# A wrong flow speed for the 1s electron of Au$^{78+}$: the missing $w^2$

For one Dirac spinor the vector current obeys $J\cdot J=s^2+w^2$, where $s$ is the scalar and $w$ the pseudoscalar density. **The attempt in Section 2 is wrong.** It drops $w^2$ for a bound state, and so obtains a wrong flow speed and a wrong magnetic moment. Section 1 is correct and serves both the attempt and its repair.

## 1. Conventions and the state

### Bilinears

The metric is $(+,-,-,-)$. The electron has mass $m$ and charge $-e$, with $e>0$. In the Dirac representation, with Pauli matrices $\boldsymbol\sigma$,

$$
\beta=\gamma^0=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad
\boldsymbol\alpha=\gamma^0\boldsymbol\gamma=\begin{pmatrix}0&\boldsymbol\sigma\\\boldsymbol\sigma&0\end{pmatrix},\qquad
\gamma_5=\begin{pmatrix}0&1\\1&0\end{pmatrix},
$$

and $\boldsymbol\Sigma=\gamma_5\boldsymbol\alpha=\mathrm{diag}(\boldsymbol\sigma,\boldsymbol\sigma)$. The plain letter $\alpha$ is the fine-structure constant.

The four components of $\psi$ are commuting complex numbers, and $\bar\psi=\psi^\dagger\gamma^0$. Define

$$
s=\bar\psi\psi,\qquad w=\bar\psi\, i\gamma_5\psi,\qquad
J^\mu=\bar\psi\gamma^\mu\psi,\qquad K^\mu=\bar\psi\gamma^\mu\gamma_5\psi .
$$

All are real. Under proper orthochronous Lorentz transformations $s$ and $w$ are scalars and $J$ and $K$ are four-vectors. Under space inversion $w$ and $K$ take an extra minus sign.

Split $\psi$ into an upper two-spinor $u$ and a lower two-spinor $\ell$. Then

$$
\begin{aligned}
s&=u^\dagger u-\ell^\dagger\ell, & w&=i(u^\dagger\ell-\ell^\dagger u)=-2\operatorname{Im}(u^\dagger\ell),\\
J^0&=u^\dagger u+\ell^\dagger\ell, & \mathbf J&=u^\dagger\boldsymbol\sigma\ell+\ell^\dagger\boldsymbol\sigma u,\\
K^0&=u^\dagger\ell+\ell^\dagger u, & \mathbf K&=u^\dagger\boldsymbol\sigma u+\ell^\dagger\boldsymbol\sigma\ell .
\end{aligned}\tag{1}
$$

The probability density is $\rho=J^0$ and the probability current is $\mathbf j=c\mathbf J$. Where $\rho>0$, the local flow speed is defined as $v=|\mathbf j|/\rho$. Since $J\cdot J=\rho^2-|\mathbf J|^2$,

$$
\frac{v^2}{c^2}=1-\frac{J\cdot J}{\rho^2}. \tag{2}
$$

### The 1s state

Model: one electron in the field of a fixed point charge $Ze$, with no radiative corrections,

$$
H=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2+V,\qquad V=-\frac{\zeta\hbar c}{r},\qquad \zeta=Z\alpha,\quad 0<\zeta<1 .
$$

Use spherical coordinates $(r,\theta,\varphi)$ with unit vectors $\mathbf n,\hat{\boldsymbol\theta},\hat{\boldsymbol\varphi}$. Let $\chi=(1,0)^T$ be the spin-up two-spinor. For the $1s_{1/2}$ state with $m_j=+\tfrac12$ put

$$
u=F(r)\,\chi,\qquad \ell=ia\,F(r)\,(\boldsymbol\sigma\cdot\mathbf n)\,\chi, \tag{3}
$$

with $F$ real and $a$ a real constant. The two rows of $H\psi=E\psi$ become

$$
(E-mc^2-V)F=\hbar c\,a\Big(F'+\frac{2F}{r}\Big),\qquad
a\,(E+mc^2-V)F=-\hbar c\,F' .
$$

Insert $F\propto r^{\lambda-1}e^{-\kappa r}$. The terms in $1/r$ give $\zeta=a(1+\lambda)$ and $a\zeta=1-\lambda$. The constant terms give $mc^2-E=\hbar c\,a\kappa$ and $a(E+mc^2)=\hbar c\kappa$. The solution with $\lambda>0$ is

$$
\lambda=\sqrt{1-\zeta^2},\qquad a=\frac{\zeta}{1+\lambda},\qquad E=\lambda mc^2,\qquad \kappa=\frac{\zeta mc}{\hbar}.
$$

Three combinations recur:

$$
\frac{1-a^2}{1+a^2}=\lambda,\qquad \frac{2a}{1+a^2}=\zeta,\qquad \frac{2a^2}{1+a^2}=1-\lambda . \tag{4}
$$

Because $(\boldsymbol\sigma\cdot\mathbf n)^2=1$, the density $\rho=(1+a^2)F^2$ is isotropic. Normalise it to one and write $\langle\cdots\rangle$ for averages weighted with $\rho$. Then

$$
\langle r\rangle=\frac{\int_0^\infty r^{2\lambda+1}e^{-2\kappa r}dr}{\int_0^\infty r^{2\lambda}e^{-2\kappa r}dr}=\frac{2\lambda+1}{2\kappa},
$$

$$
\langle\sin\theta\rangle=\frac\pi4,\qquad \langle\sin^2\theta\rangle=\frac23,\qquad \langle\cos^2\theta\rangle=\frac13 .
$$

For Au$^{78+}$, $Z$ = 79. The model gives $\zeta$ = 0.5765, $\lambda$ = 0.8171, $a$ = 0.3173 and $\langle r\rangle$ = 0.882 pm.

### Magnetic moment of a circulating flow

The moment of the charge current $-e\mathbf j$ is $\boldsymbol\mu=-\tfrac e2\int\mathbf r\times\mathbf j\,d^3r$. For an azimuthal flow $\mathbf j=\rho\,v(\theta)\,\hat{\boldsymbol\varphi}$ the radial and angular averages separate:

$$
\mu_z=-\frac e2\,\langle r\rangle\,\langle v\sin\theta\rangle .
$$

Define $g$ by $\mu_z=-g\mu_Bm_j$, with $\mu_B=e\hbar/2m$. Using $m_j=\tfrac12$ and $\zeta c/\kappa=\hbar/m$,

$$
g=(2\lambda+1)\,\frac{\langle v\sin\theta\rangle}{\zeta c}. \tag{5}
$$

## 2. The attempt (wrong)

Plan: get the speed from the invariant $J\cdot J$ and avoid the spin algebra in $\mathbf J$.

**Line 1.** Start from the identity $J\cdot J=s^2+w^2$.

**Line 2.** "The bound state has definite parity and $w$ is a pseudoscalar. Hence $w=0$ and $J\cdot J=s^2$."

**Line 3.** From (1), (3) and (4), $s=(1-a^2)F^2=\lambda\rho$.

**Line 4.** Insert this in (2):

$$
v_{\rm wrong}=c\sqrt{1-\lambda^2}=Z\alpha\,c\qquad\text{at every point (wrong).}
$$

**Line 5.** Take the flow to circle the spin axis along $+\hat{\boldsymbol\varphi}$, a direction that Section 5 confirms. Then (5), with $\langle\sin\theta\rangle=\pi/4$, gives

$$
g_{\rm wrong}=\frac\pi4\,(2\lambda+1)\qquad\text{(wrong).}
$$

For Au$^{78+}$ the attempt claims a uniform speed of 0.576 $c$ and $g$ = 2.069. The speed is below $c$ and goes to zero with $Z$, so neither of these two checks exposes the mistake.

## 3. The symptom

### The flow does not stop on the axis

An azimuthal field of nonzero length has no limit on the $z$ axis. Approach a point of the axis from azimuth $\varphi$ and then from $\varphi+\pi$. The claimed current tends to two opposite vectors, each of length $\rho\zeta c$.

But the spinor (3) is smooth for $r>0$, and $\mathbf j$ is bilinear in it. So $\mathbf j$ is continuous there, and an azimuthal current has to vanish on the axis.

A direct check takes one line. On the positive $z$ axis $(\boldsymbol\sigma\cdot\mathbf n)\chi=\chi$, so $\ell=ia\,u$ and

$$
\mathbf J=(ia-ia)\,u^\dagger\boldsymbol\sigma u=0 .
$$

There $J\cdot J=\rho^2$, whereas $s^2=\lambda^2\rho^2$. An amount $\zeta^2\rho^2$ is unaccounted for.

### The nonrelativistic limit is wrong

Treat $\zeta$ as a continuous parameter and let it go to zero. The Dirac equation then reduces to the Pauli equation, which gives $g=2$ for an s state. The attempt gives

$$
\lim_{\zeta\to0}g_{\rm wrong}=\frac{3\pi}{4},
$$

which is 2.356. A binding correction would disappear in this limit. This excess survives, so it is an error in the derivation.

## 4. The faulty line

**Line 2 is false.** It confuses a density with its integral.

A parity eigenstate obeys $\beta\psi(-\mathbf r)=\pm\psi(\mathbf r)$; the state (3) has the plus sign. Since $\beta$ anticommutes with $\gamma_5$,

$$
w(-\mathbf r)=\psi^\dagger(\mathbf r)\,\beta\,(i\beta\gamma_5)\,\beta\,\psi(\mathbf r)=-w(\mathbf r).
$$

Parity makes $w$ an odd function, and therefore $\int w\,d^3r=0$. It does not make $w$ vanish point by point. The identity in Line 1 is local, and it contains $w^2$, which is even and non-negative.

### When the shortened formula holds

By (1), $w=0$ at a point if and only if $u^\dagger\ell$ is real there.

- A free plane wave of positive energy has $\ell=c\,\boldsymbol\sigma\cdot\mathbf p\,u/(E+mc^2)$, with $\mathbf p$ a real vector. The matrix $\boldsymbol\sigma\cdot\mathbf p$ is Hermitian, so $u^\dagger\ell$ is real and $J\cdot J=s^2$ holds.
- The state (3) has $u^\dagger\ell=iaF^2\cos\theta$. This is imaginary, and nonzero off the equatorial plane.
- The spinor $\psi=(1,0,i,0)^T/\sqrt2$ has $\rho=1$, $\mathbf J=0$, $s=0$ and $w=-1$. The shortened formula assigns the speed $c$ to this spinor, which carries no current.

### A spin-polarised bound state needs $w\ne0$

Let $H\psi=E\psi$, with $V$ any real potential energy proportional to the unit matrix. Then

$$
\psi^\dagger\gamma_5(H\psi)-(H\psi)^\dagger\gamma_5\psi=0 .
$$

The potential cancels. The kinetic terms combine to $-i\hbar c\,\nabla\cdot(\psi^\dagger\boldsymbol\Sigma\psi)=-i\hbar c\,\nabla\cdot\mathbf K$. The mass terms give $mc^2\psi^\dagger(\gamma_5\beta-\beta\gamma_5)\psi=2imc^2w$. Hence

$$
\nabla\cdot\mathbf K=\frac{2mc}{\hbar}\,w . \tag{6}
$$

Multiply by $z$ and integrate by parts. The surface terms vanish if $r^3\rho\to0$ at the origin and at infinity, as it does for (3). The expectation value of $\Sigma_z$ is then

$$
\int K_z\,d^3r=-\frac{2mc}{\hbar}\int z\,w\,d^3r . \tag{7}
$$

The mean spin is fixed by the dipole moment of $w$. Under these premises, a state with $w=0$ everywhere has zero mean spin. Line 2 therefore fails for every such bound state with nonzero mean spin.

## 5. The mended derivation

### The identities for an arbitrary spinor

Introduce the chiral two-spinors

$$
R=\frac{u+\ell}{\sqrt2},\qquad L=\frac{u-\ell}{\sqrt2},
$$

and the two real four-component quantities

$$
A^\mu=(R^\dagger R,\;R^\dagger\boldsymbol\sigma R),\qquad
B^\mu=(L^\dagger L,\;-L^\dagger\boldsymbol\sigma L).
$$

Substituting $u=(R+L)/\sqrt2$ and $\ell=(R-L)/\sqrt2$ in (1) gives

$$
J=A+B,\qquad K=A-B,\qquad s+iw=2R^\dagger L . \tag{8}
$$

The Pauli matrices obey the completeness relation

$$
\sum_{k=1}^3(\sigma_k)_{ab}(\sigma_k)_{cd}=2\delta_{ad}\delta_{bc}-\delta_{ab}\delta_{cd}.
$$

Contract it with $X_a^*X_bY_c^*Y_d$, for any two-spinors $X$ and $Y$. The components commute, so

$$
(X^\dagger\boldsymbol\sigma X)\cdot(Y^\dagger\boldsymbol\sigma Y)=2|X^\dagger Y|^2-(X^\dagger X)(Y^\dagger Y). \tag{9}
$$

With $X=Y$ this says $|X^\dagger\boldsymbol\sigma X|=X^\dagger X$. Thus $A$ and $B$ are null:

$$
A\cdot A=B\cdot B=0 .
$$

With $X=R$ and $Y=L$, equations (9) and (8) give

$$
A\cdot B=(R^\dagger R)(L^\dagger L)+(R^\dagger\boldsymbol\sigma R)\cdot(L^\dagger\boldsymbol\sigma L)=2|R^\dagger L|^2=\tfrac12(s^2+w^2).
$$

Now expand the products of $A\pm B$. One finds $J\cdot J=2(A\cdot B)$, $K\cdot K=-2(A\cdot B)$ and $J\cdot K=A\cdot A-B\cdot B$. These are the **Fierz–Pauli–Kofink identities** for $J$ and $K$:

$$
\boxed{\,J\cdot J=s^2+w^2=-K\cdot K,\qquad J\cdot K=0\,} \tag{10}
$$

No equation of motion was used. They hold at each point for one spinor with commuting components, bound or free.

Equation (8) also shows why $s$ and $w$ enter together. The chiral rotation $\psi\to e^{i\delta\gamma_5}\psi$, with $\delta$ real, sends $R\to e^{i\delta}R$ and $L\to e^{-i\delta}L$. It leaves $J$ and $K$ unchanged and multiplies $s+iw$ by $e^{-2i\delta}$. So $s^2+w^2$ is invariant, like $J\cdot J$, while $s^2$ by itself is not.

### The speed bound

Insert (10) in (2):

$$
\frac{v^2}{c^2}=1-\frac{s^2+w^2}{\rho^2}\le1 . \tag{11}
$$

The local flow speed never exceeds $c$. It equals $c$ at points where $s=w=0$, that is, where $R^\dagger L=0$.

The shortened formula differs from (11) by

$$
v_{\rm wrong}^2-v^2=\frac{c^2w^2}{\rho^2}\ge0 . \tag{12}
$$

Dropping $w^2$ overestimates the speed wherever $w\neq0$.

### The 1s state, with $w$ kept

From $u^\dagger\ell=iaF^2\cos\theta$, with (1) and (4),

$$
s=\lambda\rho,\qquad w=-2aF^2\cos\theta=-\zeta\rho\cos\theta .
$$

This $w$ is odd under inversion, as parity demands. On the axis $w^2=\zeta^2\rho^2$, the amount that was missing in Section 3. Equation (11) gives $v^2/c^2=1-\lambda^2-\zeta^2\cos^2\theta=\zeta^2\sin^2\theta$, so

$$
\boxed{\,v=\frac{|\mathbf j|}{\rho}=Z\alpha\,c\,\sin\theta\,} \tag{13}
$$

The speed is independent of $r$. It is zero on the axis and reaches $Z\alpha c$ in the equatorial plane.

**Check by direct calculation of the current.** Use $\boldsymbol\sigma(\boldsymbol\sigma\cdot\mathbf n)=\mathbf n+i\,\mathbf n\times\boldsymbol\sigma$ and $\chi^\dagger\boldsymbol\sigma\chi=\hat{\mathbf z}$:

$$
\mathbf J=iaF^2(\mathbf n+i\,\mathbf n\times\hat{\mathbf z})+\text{c.c.}
=2aF^2\,\hat{\mathbf z}\times\mathbf n=\zeta\rho\sin\theta\;\hat{\boldsymbol\varphi}.
$$

This confirms (13) and the direction used in Line 5.

**Check on the axial vector.** Here $K^0=u^\dagger\ell+\ell^\dagger u=0$. With $(\boldsymbol\sigma\cdot\mathbf n)\boldsymbol\sigma(\boldsymbol\sigma\cdot\mathbf n)=2\mathbf n(\boldsymbol\sigma\cdot\mathbf n)-\boldsymbol\sigma$ and (4),

$$
\mathbf K=\rho\,[\lambda\hat{\mathbf z}+(1-\lambda)\cos\theta\;\mathbf n]
=\rho\,(\cos\theta\;\mathbf n-\lambda\sin\theta\;\hat{\boldsymbol\theta}).
$$

It has no $\hat{\boldsymbol\varphi}$ component, so $J\cdot K=0$. Its square gives

$$
-K\cdot K=\rho^2(\cos^2\theta+\lambda^2\sin^2\theta)=\rho^2(\lambda^2+\zeta^2\cos^2\theta)=s^2+w^2 .
$$

**Check on the divergence.** Since $r^2\rho\propto r^{2\lambda}e^{-2\kappa r}$,

$$
\nabla\cdot\mathbf K=\Big(\frac{2\lambda}{r}-2\kappa\Big)\rho\cos\theta-\frac{2\lambda}{r}\,\rho\cos\theta=-2\kappa\rho\cos\theta=\frac{2mc}{\hbar}\,w,
$$

in agreement with (6). The left side of (7) is $\lambda+(1-\lambda)/3$ and the right side is $2\kappa\langle r\rangle/3$. Both equal $(2\lambda+1)/3$, which is 0.878 for Au$^{78+}$. Line 2 would force this number to be zero.

### The magnetic moment

Insert (13) in (5) and use $\langle\sin^2\theta\rangle=2/3$:

$$
g=\frac23\,(2\lambda+1)=\frac23\Big(1+2\sqrt{1-Z^2\alpha^2}\Big). \tag{14}
$$

Both symptoms are gone. The current vanishes on the axis, and $g\to2$ as $\zeta\to0$.

## 6. Size of the error for Au$^{78+}$

All values belong to the point-nucleus Dirac model of Section 1.

### Local error

The share of $J\cdot J$ that Line 2 discards is

$$
f(\theta)=\frac{w^2}{s^2+w^2}=\frac{\zeta^2\cos^2\theta}{\lambda^2+\zeta^2\cos^2\theta}.
$$

It grows with $\cos^2\theta$, from zero at the equator to $\zeta^2$ on the axis. Off the axis the speed is too large by the factor $v_{\rm wrong}/v=1/\sin\theta$.

| $\theta$ | $w/\rho$ | $f$ in % | $v/c$, correct | $v/c$, wrong |
|---|---|---|---|---|
| $0$ | −0.576 | 33.2 | 0 | 0.576 |
| $\pi/6$ | −0.499 | 27.2 | 0.288 | 0.576 |
| $\pi/4$ | −0.408 | 19.9 | 0.408 | 0.576 |
| $\pi/3$ | −0.288 | 11.1 | 0.499 | 0.576 |
| $\pi/2$ | 0 | 0 | 0.576 | 0.576 |

Under $\theta\to\pi-\theta$ the density $w$ changes sign and the other columns are unchanged. The two speeds agree in the equatorial plane, so a check made there misses the slip.

The wrong speed is more than twice the correct one where $\sin\theta<\tfrac12$. These two polar cones hold the fraction $1-\sqrt3/2$ of the probability, or 13.4 %.

### Averaged quantities

The last row below is the first-order Zeeman splitting $g\mu_BB_0$ between $m_j=\pm\tfrac12$, in a uniform field $B_0$ = 1 T.

| Quantity | Correct | Wrong | Wrong/correct |
|---|---|---|---|
| $\langle v\rangle/c$ | 0.453 | 0.576 | $4/\pi$ |
| $\langle v^2\rangle/c^2$ | 0.222 | 0.332 | $3/2$ |
| $g$ | 1.756 | 2.069 | $3\pi/8$ |
| Splitting in meV | 0.102 | 0.120 | $3\pi/8$ |

The mean speed is too high by 27.3 %. The moment and the splitting are too high by 17.8 %.

The binding correction $g-2$ comes out with the wrong sign. Equation (14) gives −0.244, while the attempt gives +0.0689. For this ion the spurious factor $3\pi/8$ more than cancels the relativistic reduction of $g$.

The nuclear charge $Z$ is varied in the figure, which compares $g$ from (14) with $g_{\rm wrong}$ for a point nucleus and marks Au$^{78+}$ at $Z$ = 79. The correct curve starts from the Pauli value 2 and falls as the binding grows. The wrong curve lies higher by the factor $3\pi/8$ throughout: it starts from 2.356 and drops below 2 only beyond $Z\approx$ 87.

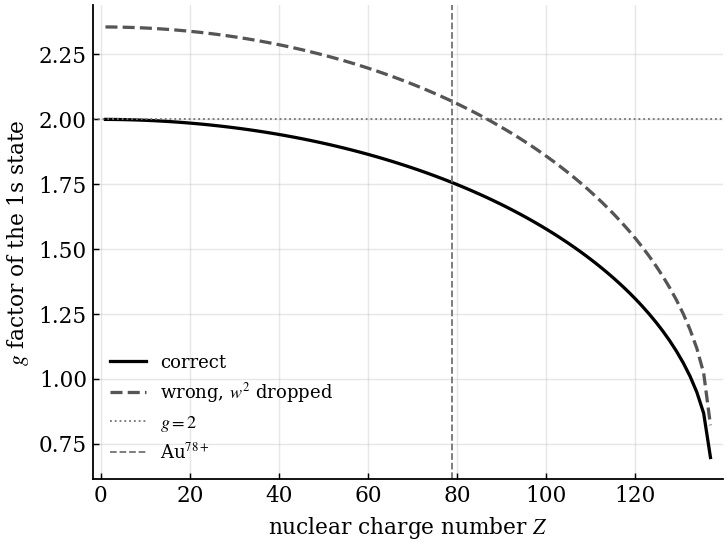

### Why a small $Z$ does not help

The ratios $4/\pi$, $3/2$ and $3\pi/8$ do not depend on $Z$, although the discarded share $f\le\zeta^2$ of $J\cdot J$ goes to zero with $Z$. The reason is that the speed comes from the difference $\rho^2-J\cdot J$, which is itself of order $\zeta^2\rho^2$. By (10),

$$
\rho^2-s^2=|\mathbf J|^2+w^2,\qquad\text{here}\qquad
\zeta^2\rho^2=\zeta^2\rho^2\sin^2\theta+\zeta^2\rho^2\cos^2\theta .
$$

The attempt assigns the whole left side to the current. Averaged over directions, two thirds of it belong to $|\mathbf J|^2$ and one third to $w^2$, for every $\zeta$ between 0 and 1.